# A shrinking source and the thin charged wire

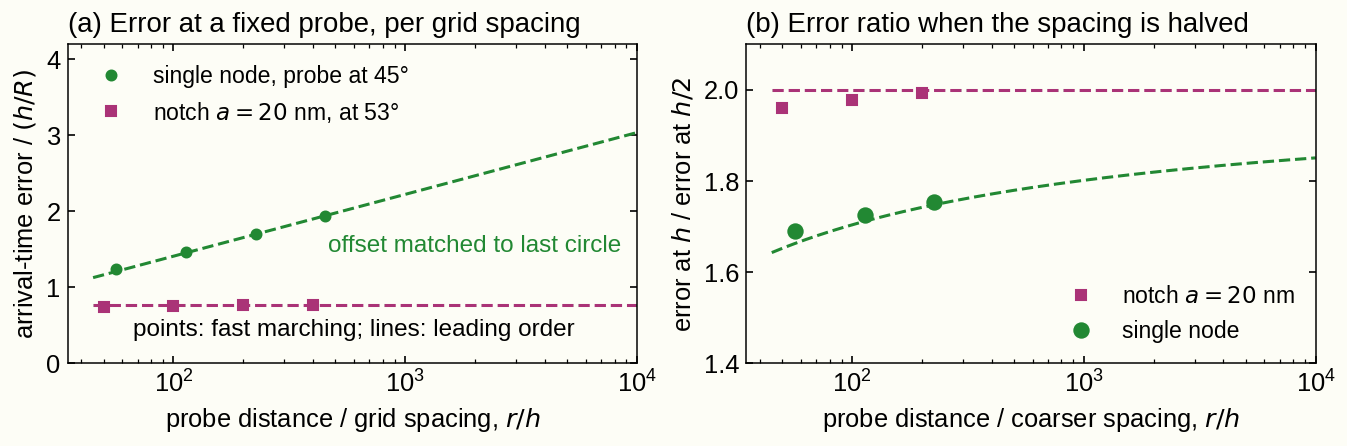

Developer dissolves a uniform resist at speed $R$, spreading from a small opening. Fast marching computes its arrival time on a grid of spacing $h$. Halving $h$ should halve the error at a fixed probe, at distance $r$. In panel (b), the notch of fixed radius $a$ nearly achieves this; the single-node opening does not.

## What carries over

Around a long charged wire the field falls as $1/r$, so the potential difference between its surface and a distant point grows as $\ln(r/a)$. Here the front's curvature is $1/r$. The grid's finite differences miss part of it, and the delay also adds up as $\ln(r/a)$: each decade of distance costs the same.

The computed points in panel (a) let you check this. Each doubling of $r/h$ lifts the green points by nearly the same amount, 0.23 to 0.24, which makes about 0.78 per decade. The notch probe lies at $r=10a$, one decade out, and its error on the finest grid is 0.77. The different probe angles change the cost by only about 5%.

## What changes, and how to test it

A wire keeps its radius however you calculate. A single node has none, so $h$ takes its place, and every refinement adds more logarithm. But another explanation is possible: perhaps one node is simply too crude a picture of a round opening.

To decide, use a notch with $a=5h$ on every grid. It is always drawn equally well, but shrinks on refinement. Measured in grid steps, all these grids pose the same problem, so one run is enough. Set the edge times accurately, then read the errors at the diagonal nodes 100 and 400 steps along each axis, relative to the exact time $(r-a)/R$.

- **Crude shape:** if five spacings cure the fault, error$/(h/R)$ is the same at both nodes.
- **Shrinking source:** it rises by about $\frac{\sqrt2}{4}\ln 4\approx0.49$, parallel to the green line.

The curvature argument predicts the second result: the cure is a radius fixed in nanometres, not in grid steps.